# Net-growth ceiling for deposition with etch-back

## Statement

HfO₂ is deposited in cycles on a wafer with two kinds of surface: SiO₂, where growth is wanted, and Cu covered by an inhibitor, where growth is unwanted. One supercycle consists of $m$ deposition cycles, an etch-back that clears the Cu of HfO₂, and a renewal of the inhibitor. Let $g$ be the thickness added per deposition cycle on the SiO₂ side, and let $n_d$ be the number of cycles for which the inhibited Cu stays bare. After this delay the unwanted film also grows by $g$ per cycle. The etch-back removes equal thickness from both films.

Under premises 1 to 4 below, the net wanted growth $\Delta H$ per supercycle obeys

$$\Delta H \le g\,\min(m,n_d) \le g\,n_d .$$

The first bound is reached if and only if the etch-back stops at the depth that just clears the Cu. With that depth,

$$\Delta H = g\,n_d \qquad \text{for every } m \ge n_d .$$

Deposition cycles beyond the delay therefore add nothing to the net growth. The ceiling $g\,n_d$ is set by the growth per cycle and the delay.

## Premises and conventions

Thickness means the thickness of HfO₂. Each film is laterally uniform, so one number describes it. The integers $m$ and $n_d$ are at least 1, and $g>0$.

1. **Wanted growth.** Every deposition cycle adds $g$ on the SiO₂ side. This includes the first cycle on bare SiO₂ and the first cycle after an etch-back.
2. **Delayed unwanted growth.** At the start of each supercycle the Cu is bare and inhibited. The first $n_d$ deposition cycles leave it bare, and each later cycle of the same supercycle adds $g$.
3. **Equal-thickness etch-back.** An etch-back of depth $E\ge 0$ changes a film of thickness $h$ into one of thickness $\max(h-E,0)$, on either side.
4. **Clearing and reset.** The depth $E$ is large enough to leave the Cu bare. The inhibitor is then renewed without a change of HfO₂ thickness, and the delay starts again with the same $n_d$.

If $m\le n_d$, the Cu is bare without any etching. The depth $E=0$ is then allowed, and the supercycle ends with the renewal alone.

## Proof

### Step 1: thicknesses before the etch-back

Let $H\ge 0$ be the wanted thickness at the start of a supercycle. By premise 1, it has become

$$H + \sum_{j=1}^{m} g = H + g\,m$$

after $m$ deposition cycles. On the Cu, premise 2 gives no contribution from cycles 1 to $n_d$ and a contribution $g$ from each later one. For $m>n_d$ the unwanted thickness is

$$u=\sum_{j=n_d+1}^{m} g = g\,(m-n_d).$$

For $m\le n_d$ it is zero. Both cases are contained in

$$u = g\,\max(m-n_d,0).$$

### Step 2: the smallest clearing depth

By premise 3 the unwanted film ends with thickness $\max(u-E,0)$. This is zero exactly when $E\ge u$. The smallest depth that satisfies premise 4 is thus

$$E_0 = u = g\,\max(m-n_d,0).$$

### Step 3: the upper bound

The wanted film ends with thickness $\max(H+gm-E,0)$, so its net change is

$$\Delta H = \max(H+gm-E,0)-H .$$

There are two cases.

*The wanted film is not exhausted*, $E\le H+gm$. Then $\Delta H = gm-E$. Since $E\ge E_0$,

$$\Delta H \le gm-E_0 = g\,[\,m-\max(m-n_d,0)\,].$$

The bracket equals $m-(m-n_d)=n_d$ for $m\ge n_d$, and it equals $m$ for $m<n_d$. In both cases it is $\min(m,n_d)$, which gives

$$\Delta H\le g\,\min(m,n_d).$$

Equality holds exactly when $E=E_0$.

*The wanted film is exhausted*, $E>H+gm$. Then $\Delta H=-H\le 0$, which is smaller than $g\min(m,n_d)$ because $g$, $m$ and $n_d$ are positive. The bound holds here too, without equality.

### Step 4: the bound is reached

Choose $E=E_0$. Then $H+gm-E_0=H+g\min(m,n_d)>0$, so the first case applies and

$$\Delta H = g\,\min(m,n_d).$$

For $m\ge n_d$ this is $g\,n_d$, with no dependence on $m$. For $m<n_d$ it is $g\,m$, which is smaller. The largest net growth over all $m$ and all clearing depths is therefore $g\,n_d$.

### Step 5: repetition

By premise 4 each supercycle starts with bare, inhibited Cu and the same delay. Steps 1 to 4 hold for any starting thickness $H$, so they apply to every supercycle in turn. Starting from bare SiO₂, with $m\ge n_d$ and $E=E_0$ each time, the wanted thickness after $K$ supercycles is

$$H_K=\sum_{q=1}^{K} g\,n_d = K\,g\,n_d .$$

This completes the proof. ∎

## Consequences

### The thickness difference carries the result

Let $w$ be the wanted thickness gained since the start of the supercycle, and let $D=w-u$. During the delay, $D$ rises by $g$ per cycle. Afterwards each cycle adds $g$ to both $w$ and $u$, so $D$ stays at $g\,n_d$. An etch-back that takes the same depth from both films leaves $D$ unchanged as well. When $u$ reaches zero, $w=D=g\,n_d$.

This argument also covers an etch-back divided into portions, with deposition cycles between them. Add the premise that an unwanted film which is thinned but not cleared continues to grow by $g$ per cycle. Let all portions come after the delay, and let the last one just clear the Cu. The wanted film has thickness $H+D+u$, which is at least $u$, so each portion that fits within the unwanted film also fits within the wanted one. Every portion then preserves $D$, and the net growth is again $g\,n_d$. Dividing the etch-back in this way does not raise the ceiling.

### Selectivity before etching and the fraction kept

For the first supercycle, starting from bare SiO₂, define the selectivity before the etch-back as

$$S=\frac{w-u}{w+u}.$$

For $m\ge n_d$, inserting $w=gm$ and $u=g(m-n_d)$ gives

$$S=\frac{n_d}{2m-n_d}.$$

The fraction of the deposited wanted thickness that survives an etch-back of depth $E_0$ is

$$\eta=\frac{g\,n_d}{g\,m}=\frac{n_d}{m}.$$

To connect the two, note that $1+S=2m/(2m-n_d)$. Hence

$$\frac{2S}{1+S}=\frac{2n_d}{2m}=\eta .$$

A longer deposition lowers both $S$ and $\eta$. The product of the deposited thickness $gm$ and the fraction kept remains $g\,n_d$.

### Why equal rates and equal etching matter

Replace two of the premises. Let the unwanted film grow by $g_u>0$ per cycle after the delay, and let the etch-back remove $s>0$ times as much thickness from the wanted film as from the unwanted one. Clearing the Cu now requires removal of $g_u(m-n_d)$ there, and this costs $s\,g_u(m-n_d)$ on the SiO₂ side. As long as the wanted film is thick enough to supply this loss, for $m\ge n_d$,

$$\Delta H = gm-s\,g_u(m-n_d)=g\,n_d+(g-s\,g_u)(m-n_d).$$

The second form follows by writing $gm=g\,n_d+g(m-n_d)$. It separates three cases:

- If $s\,g_u=g$, the net growth is $g\,n_d$ for every $m\ge n_d$. The original premises, $g_u=g$ and $s=1$, belong here.
- If $s\,g_u>g$, each cycle beyond the delay lowers the net growth.
- If $s\,g_u<g$, each cycle beyond the delay raises it, and $g\,n_d$ is no longer a ceiling.

The independence of $m$ thus rests on the condition $s\,g_u=g$.

### Etch-back in whole etch cycles

Return to premises 1 to 4, and let the etch-back consist of $k$ whole cycles, each of depth $e$ with $0<e\le g\,n_d$. For $m\ge n_d$ the smallest number that clears the Cu is

$$k=\left\lceil \frac{g(m-n_d)}{e}\right\rceil ,$$

where $\lceil x\rceil$ is the smallest integer not below $x$. Since $x\le\lceil x\rceil<x+1$, the depth removed satisfies

$$g(m-n_d)\le k\,e<g(m-n_d)+e .$$

Subtracting $ke$ from $gm$ gives

$$g\,n_d-e<\Delta H=gm-k\,e\le g\,n_d .$$

The condition $e\le g\,n_d$ makes the left-hand side non-negative, so the wanted film is not exhausted. Rounding up to whole etch cycles costs less than one etch depth per supercycle. It can make $\Delta H$ depend on $m$, but it cannot lift $\Delta H$ above the ceiling.

### Number of supercycles and process time

Let the target be a wanted thickness of at least $H_t$ with bare Cu at the end. Each supercycle contributes at most $g\,n_d$, so the number $K$ must satisfy $K g\,n_d\ge H_t$. The smallest possible number is

$$K_{\min}=\left\lceil\frac{H_t}{g\,n_d}\right\rceil .$$

It is attained with $m=n_d$ and $E=0$, since then each supercycle contributes the full $g\,n_d$.

For the process time, let a deposition cycle take $t_d>0$, an etch cycle $t_e>0$, and the renewal of the inhibitor $t_r>0$. One supercycle lasts

$$\tau=m\,t_d+k\,t_e+t_r ,$$

with $k=0$ for $m\le n_d$. The time spent per unit of net thickness is $C=\tau/\Delta H$, taken for $\Delta H>0$. Because $k\,t_e\ge 0$ and $\Delta H\le g\min(m,n_d)$,

$$C\ge B(m)=\frac{m\,t_d+t_r}{g\,\min(m,n_d)} .$$

For $m\le n_d$ the bound is $B=(t_d+t_r/m)/g$, which decreases as $m$ rises. For $m\ge n_d$ it is $B=(m\,t_d+t_r)/(g\,n_d)$, which increases with $m$. Its minimum lies at $m=n_d$. There $k=0$ and $\Delta H=g\,n_d$, so $C$ equals the bound:

$$C_{\min}=\frac{1}{g}\left(t_d+\frac{t_r}{n_d}\right).$$

Within these premises, the fastest schedule per unit of net thickness stops deposition at the end of the delay and renews the inhibitor.

## Numerical illustration: HfO₂ on SiO₂ beside inhibited Cu

Consider a model process with an assumed growth of $g=$ 0.1 nm per cycle and an assumed delay of $n_d=$ 40 cycles on the inhibited Cu. The etch-back uses whole cycles with an assumed depth of $e=$ 0.35 nm each. The assumed durations are $t_d=$ 10 s, $t_e=$ 20 s and $t_r=$ 200 s. The results below are those of this model.

The ceiling is

$$g\,n_d = \text{4 nm per supercycle}.$$

Four deposition lengths are compared. The column "exact depth" uses $E=E_0$. The last three columns use whole etch cycles.

| $m$ | Deposited on SiO₂ (nm) | Unwanted on Cu (nm) | Net, exact depth (nm) | $k$ | Net, whole cycles (nm) | $C$ (s/nm) |
|---|---|---|---|---|---|---|
| 20 | 2 | 0 | 2 | 0 | 2 | 200 |
| 40 | 4 | 0 | 4 | 0 | 4 | 150 |
| 60 | 6 | 2 | 4 | 6 | 3.90 | 236 |
| 100 | 10 | 6 | 4 | 18 | 3.70 | 422 |

The first row stops before the end of the delay and stays below the ceiling. The second row stops at $m=n_d$ and reaches it without etching. The third and fourth rows deposit more, but with exact depth they keep the same 4 nm. With whole etch cycles they lose a further 0.100 nm and 0.300 nm, each less than the etch depth $e$.

The plot below shows the thickness deposited on SiO₂ in one supercycle, the unwanted thickness on Cu before the etch-back and the net growth at exact depth against $m$, for $g=$ 0.1 nm and $n_d=$ 40. Up to $m=n_d$ the net growth coincides with the deposited thickness. Beyond it the deposited and unwanted thicknesses rise in parallel, and the net growth stays at the ceiling of 4 nm.

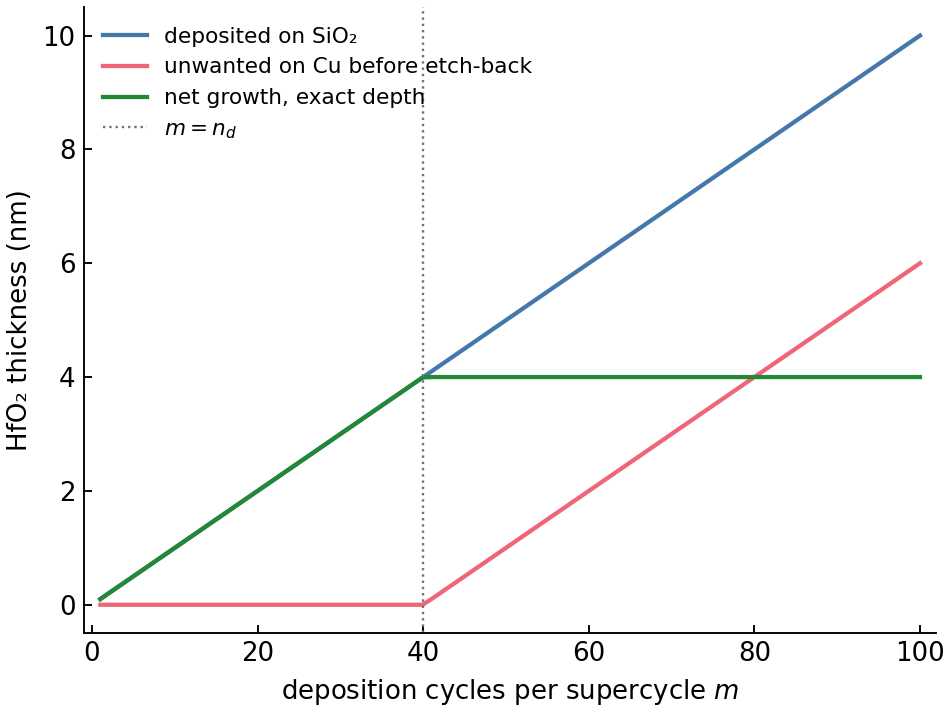

For $m=$ 60 in the first supercycle, the selectivity before etching is $S=$ 0.500, and the fraction kept at exact depth is $\eta=2S/(1+S)=$ 0.667. Multiplying $\eta$ by the deposited 6 nm returns the ceiling.

A target of at least 10 nm on SiO₂ with bare Cu requires $K_{\min}=$ 3 supercycles. With $m=n_d$ they produce 12 nm, at the lowest time cost of the table, 150 s per nanometre.